\section{The symmetry assumption in a Krylov model of electromigration stress}

A connected network of copper straps lies in one continuous metal layer. Atoms pass freely through its junctions, none leaves the layer, no void is present, and the temperature $T$ is uniform. We divide the network into control volumes $\mathcal V_i$ with hydrostatic stresses $\sigma_i$, positive in tension. Edge $\ell$ runs from node $i$ to node $j$ and has length $L$ and cross-section $a$; the incidence matrix has the nonzero entries $N_{\ell i}=-1$ and $N_{\ell j}=1$. If $F_\ell$ is the volume of atoms carried from $i$ to $j$ per unit time and $B$ is an effective modulus, conservation of atoms reads
\begin{equation}
C\dot\sigma=-N^{T}F,\qquad C=\mathrm{diag}(\mathcal V_i/B).
\end{equation}
Atoms move toward higher tension and, driven by the electron wind, toward higher electric potential $\phi$:
\begin{equation}\label{eq:flux}
F_\ell=g\,(\sigma_j-\sigma_i+w_\ell u),\qquad
g=\frac{Da\Omega}{k_BTL},\qquad
w_\ell=\frac{Z_\ell e(\phi_j-\phi_i)}{\Omega}.
\end{equation}
Here $D$ is the diffusivity, $\Omega$ the atomic volume, $e$ the elementary charge and $Z_\ell$ the magnitude of the effective valence; the input $u(t)$ multiplies all currents. Hence
\begin{equation}\label{eq:model}
C\dot\sigma=-K\sigma+bu,
\end{equation}
with $K=gN^{T}N$ and $b=-gN^{T}w$. On a mesh as on a tree, $C$ is positive definite and this $K$ is symmetric and positive semidefinite. The assumption to be dropped is the symmetry of $K$.

\subsection{Where symmetry enters}

Choose $s_0>0$ and put $M=K+s_0C$, $G=M^{-1}$. The transfer function for the output $b^{T}\sigma$ defines the moments $m_k$:
\begin{equation}\label{eq:moments}
b^{T}(K+sC)^{-1}b=\sum_{k\ge0}(s_0-s)^k m_k,\qquad
m_k=b^{T}x_k,\qquad x_k=(GC)^kGb.
\end{equation}
Let the columns of $V$ be a basis for the Krylov vectors $x_0,\dots,x_{q-1}$, taken to be independent. Inserting $\hat\sigma=Vz$ in \eqref{eq:model} and multiplying by $V^{T}$ gives the reduced model
\begin{equation}
V^{T}CV\dot z=-V^{T}KVz+V^{T}b\,u.
\end{equation}
Its vectors $\hat x_k$ and moments $\hat m_k$ follow from \eqref{eq:moments} on replacing $G$ by $\hat G=V(V^{T}MV)^{-1}V^{T}$. Both inverses exist if $x^{T}Kx\ge0$ for all real $x$, since then $x^{T}Mx>0$ for $x\ne0$. The projector $P=\hat GM$ satisfies $PV=V$ and $\hat G=PG$. Thus $\hat x_0=Px_0$ and $\hat x_k=PGC\hat x_{k-1}$, and by induction
\begin{equation}\label{eq:match}
\hat x_k=x_k\quad(k<q),\qquad \hat x_q=Px_q.
\end{equation}
So $q$ moments match, for this or any other linear output. For $u=0$,
\begin{equation}\label{eq:stable}
\frac{d}{dt}\,\hat\sigma^{T}C\hat\sigma=-2\hat\sigma^{T}K\hat\sigma\le0,
\end{equation}
which excludes a growing mode. Neither argument has used $K=K^{T}$.

Symmetry enters in doubling the number of moments. With the left vectors $y_k=(G^{T}C)^kG^{T}b$ and their reduced counterparts,
\begin{equation}\label{eq:split}
m_{k+r+1}=y_k^{T}Cx_r,\qquad \hat m_{k+r+1}=\hat y_k^{T}C\hat x_r.
\end{equation}
If $K=K^{T}$, then $y_k=x_k$ and $\hat y_k=\hat x_k$. Taking $k,r<q$ and using \eqref{eq:match} shows that the $2q$ moments $m_0,\dots,m_{2q-1}$ match.

The next moment is governed by the part of $x_q$ that the projection misses,
\begin{equation}\label{eq:d}
d=(1-P)x_q,\qquad V^{T}Md=0,
\end{equation}
where the orthogonality follows from $V^{T}MP=V^{T}M$ with or without symmetry. In the symmetric case, \eqref{eq:split} and $Cx_{q-1}=Mx_q$ give
\begin{equation}\label{eq:trunc}
m_{2q}-\hat m_{2q}=d^{T}Mx_q=d^{T}Md.
\end{equation}

\subsection{How a mesh loses the symmetry}

Let the diffusivity depend on stress as $De^{\beta\sigma}$, with $\beta=\Omega/k_BT$. We take the edge flux to be
\begin{equation}\label{eq:nonlinear}
F_\ell=\frac{2g}{\beta}\,e^{\beta(\sigma_i+\sigma_j)/2}\sinh\theta_\ell,\qquad
\theta_\ell=\frac{\beta}{2}(\sigma_j-\sigma_i+w_\ell u).
\end{equation}
To first order in $\theta_\ell$ this is \eqref{eq:flux} with the diffusivity evaluated at the mean stress of the edge. At $u=1$ it is linear in the variables $\psi_i=e^{\beta\sigma_i}$:
\begin{equation}
F_\ell=\frac{g}{\beta}\left(e^{\beta w_\ell/2}\psi_j-e^{-\beta w_\ell/2}\psi_i\right).
\end{equation}
By the Perron--Frobenius theorem, the steady-state condition $N^{T}\bar F=0$ on a connected network has a positive solution $\bar\psi$, unique up to a factor. For an initially unstressed network, $\sum_i\mathcal V_i\bar\sigma_i=0$ fixes that factor. Small deviations from this state obey
\begin{equation}
\delta F_\ell=\gamma_\ell(\delta\sigma_j-\delta\sigma_i+w_\ell\,\delta u)
+\frac{\beta\bar F_\ell}{2}(\delta\sigma_i+\delta\sigma_j),
\end{equation}
where $\gamma_\ell=g\,e^{\beta(\bar\sigma_i+\bar\sigma_j)/2}\cosh\bar\theta_\ell>0$. They therefore satisfy \eqref{eq:model} with $b=-N^{T}\mathrm{diag}(\gamma)\,w$ and
\begin{equation}
K=S+A,\qquad S=N^{T}\mathrm{diag}(\gamma)N,\qquad
A=\frac{\beta}{2}N^{T}\mathrm{diag}(\bar F)\,|N|,
\end{equation}
where $|N|$ holds the absolute values of the entries of $N$. The matrix $S$ is symmetric and positive semidefinite. For any real $x$,
\begin{equation}
x^{T}Ax=\frac{\beta}{2}\sum_\ell\bar F_\ell\,(x_j^2-x_i^2)
=\frac{\beta}{2}\sum_i x_i^2\,(N^{T}\bar F)_i=0,
\end{equation}
with $x_i$ here denoting components. Hence $A$ is antisymmetric, with $A_{ji}=-A_{ij}=\beta\bar F_\ell/2$. Since $x^{T}Kx=x^{T}Sx\ge0$, the $q$ matched moments of \eqref{eq:match} and the stability \eqref{eq:stable} both survive.

On a tree, the edge leading to a leaf carries no steady flux; removing leaves one after another gives $\bar F=0$ and $A=0$. On a mesh, $\bar F=0$ requires $\bar\sigma_j-\bar\sigma_i=-w_\ell$ on every edge, so the oriented sum of $w_\ell$ around every loop must vanish. It does for uniform $Z_\ell$, because $\phi$ is single-valued. If unequal valences make a loop sum nonzero, atoms circulate in the steady state and $K$ is not symmetric.

\subsection{The first correction}

The first moment no longer protected is $m_q$, whose error is $b^{T}d$ by \eqref{eq:match}. Write $b=Mx_0$ and $M^{T}=M-2A$. Since $x_0$ lies in the range of $V$, \eqref{eq:d} gives $x_0^{T}Md=0$, and
\begin{equation}\label{eq:defect}
m_q-\hat m_q=-2x_0^{T}Ad
=\beta\sum_\ell\bar F_\ell\left(x_{0,i}\,d_j-x_{0,j}\,d_i\right).
\end{equation}
Now expand in $A$ at fixed $S$, $C$ and $b$, marking quantities at $A=0$ by a circle and taking the Krylov vectors to be independent there too. Equation \eqref{eq:defect} already contains one factor $A$, so
\begin{equation}\label{eq:first}
m_q-\hat m_q=\Delta+O(A^2),\qquad \Delta=-2\,x_0^{\circ T}Ad^{\circ}.
\end{equation}
A dimensionless measure of the asymmetry is the spectral norm $\eta=\|W^{-1/2}AW^{-1/2}\|$, with $W=S+s_0C$. The Cauchy--Schwarz inequality, together with $x_0^{\circ T}Wx_0^{\circ}=m_0^{\circ}$ and \eqref{eq:trunc}, gives
\begin{equation}\label{eq:bound}
|\Delta|\le2\eta\sqrt{m_0^{\circ}\left(m_{2q}^{\circ}-\hat m_{2q}^{\circ}\right)}.
\end{equation}
The correction is thus limited by the asymmetry and by the truncation error of the symmetric problem together.

Transposing the scalar $m_k$ replaces $A$ by $-A$, so the moments of the full model are even in $A$. The same holds for the reduced moments if $V$ is held fixed. The term $\Delta$ therefore comes from the dependence of the basis on $A$. If we build the basis $V^{\circ}$ from $S$ and project the full $K$ onto it, the errors of the first $2q$ moments are even in $A$ and vanish at $A=0$. They are then all $O(A^2)$, and \eqref{eq:stable} still holds, but the first $q$ errors need no longer be zero.

\subsection{Size of the correction in a copper mesh}

Consider a model mesh of twelve equal straps of length $L=50\,\mu$m joining a $3\times3$ array of junctions $(n_x,n_y)$, with $n_x,n_y=0,1,2$. Each junction is one control volume, containing half of every adjoining strap. Current enters at $(0,0)$ and leaves at $(2,1)$, with $U=20$~mV between them, at $T=380$~K. Kirchhoff's laws for equal resistances fix $\phi$.

We assume valences $Z=2$ for straps along $x$ and $Z=1$ for straps along $y$, together with $\Omega=0.012$~nm$^3$ and $D=10$~nm$^2$/s. We also assume that $B$ equals the bulk modulus $(c_{11}+2c_{12})/3=137$~GPa, formed from the compiled room-temperature values $c_{11}=168.3$~GPa and $c_{12}=121.2$~GPa for copper (Blaschke). The diffusion time of a strap is then
\begin{equation}
\tau=\frac{L^2k_BT}{BD\Omega}=7.98 \times 10^{5}\ \mathrm{s}.
\end{equation}
Take $q=2$ and $s_0=1/\tau$. With time measured in units of $\tau$, the relative moment errors are fixed by the assumed valences and by $eU/k_BT=0.611$; they are properties of this model.

The steady tension at $(2,1)$ is $189$~MPa. The counterclockwise sum of $\beta w_\ell$ around the loop at the entry corner is $-0.126$, and the circulating flux gives $\eta=0.012$. The table lists the relative errors $(m_k-\hat m_k)/m_k$ in parts per million (ppm).

\begin{center}
\begin{tabular}{cccc}
\hline
$k$ & $A=0$ & full $K$, basis $V$ & full $K$, basis $V^{\circ}$\\
\hline
0 & 0 & 0 & $-84.0$\\
1 & 0 & 0 & $-258.2$\\
2 & 0 & $75.1$ & $-519.1$\\
3 & 0 & $132.0$ & $-865.7$\\
4 & $1759.9$ & $1884.2$ & $463.6$\\
\hline
\end{tabular}
\end{center}

The first-order formula \eqref{eq:first} gives $\Delta/m_2=146.4$~ppm, against $75.1$~ppm from the projection itself, and \eqref{eq:bound} limits $|\Delta|/m_2$ to $1045.9$~ppm. In this mesh the reduced model remains stable but matches two moments instead of four. The relative error in $m_2$ is below one per cent, and its magnitude is $0.043$ times the relative error that truncation leaves in $m_4$ in the symmetric problem.

Compared with the symmetric problem, whose error in the transfer function vanishes as $(s_0-s)^4$, the full $K$ gives an error that vanishes only as $(s_0-s)^2$ with the basis $V$ and levels off at $84.0$~ppm with the basis $V^{\circ}$. The figure shows the magnitudes of these errors relative to $m_0$, obtained by summing the series \eqref{eq:moments} through $k=4$, for $q=2$, $s_0=1/\tau$, $U=20$~mV and $T=380$~K. Close to $s_0$, the basis $V$ is thus the more accurate of the two for the full $K$, although its error in $m_2$ is of first order in $A$.

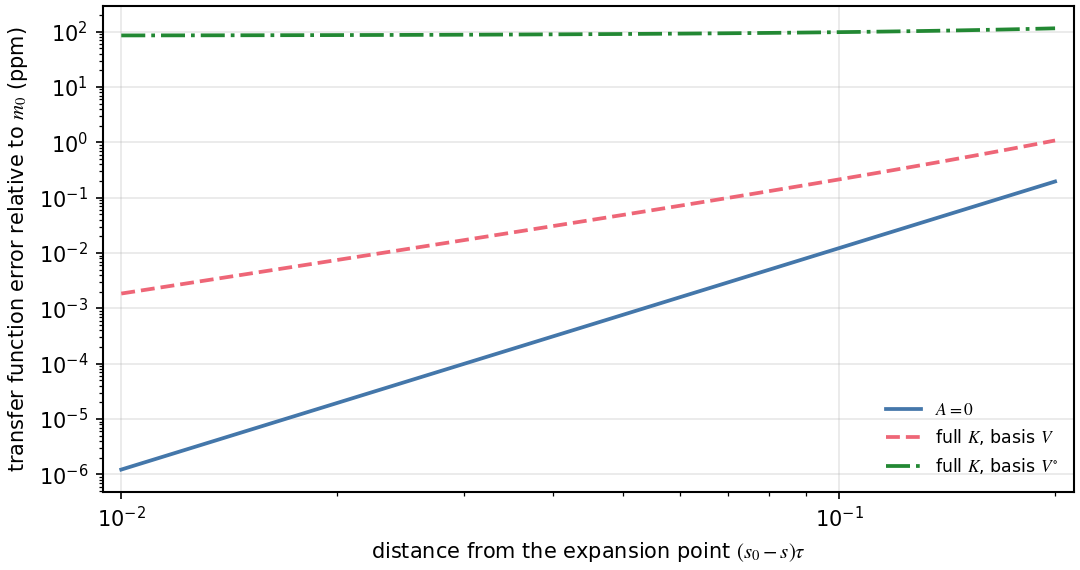

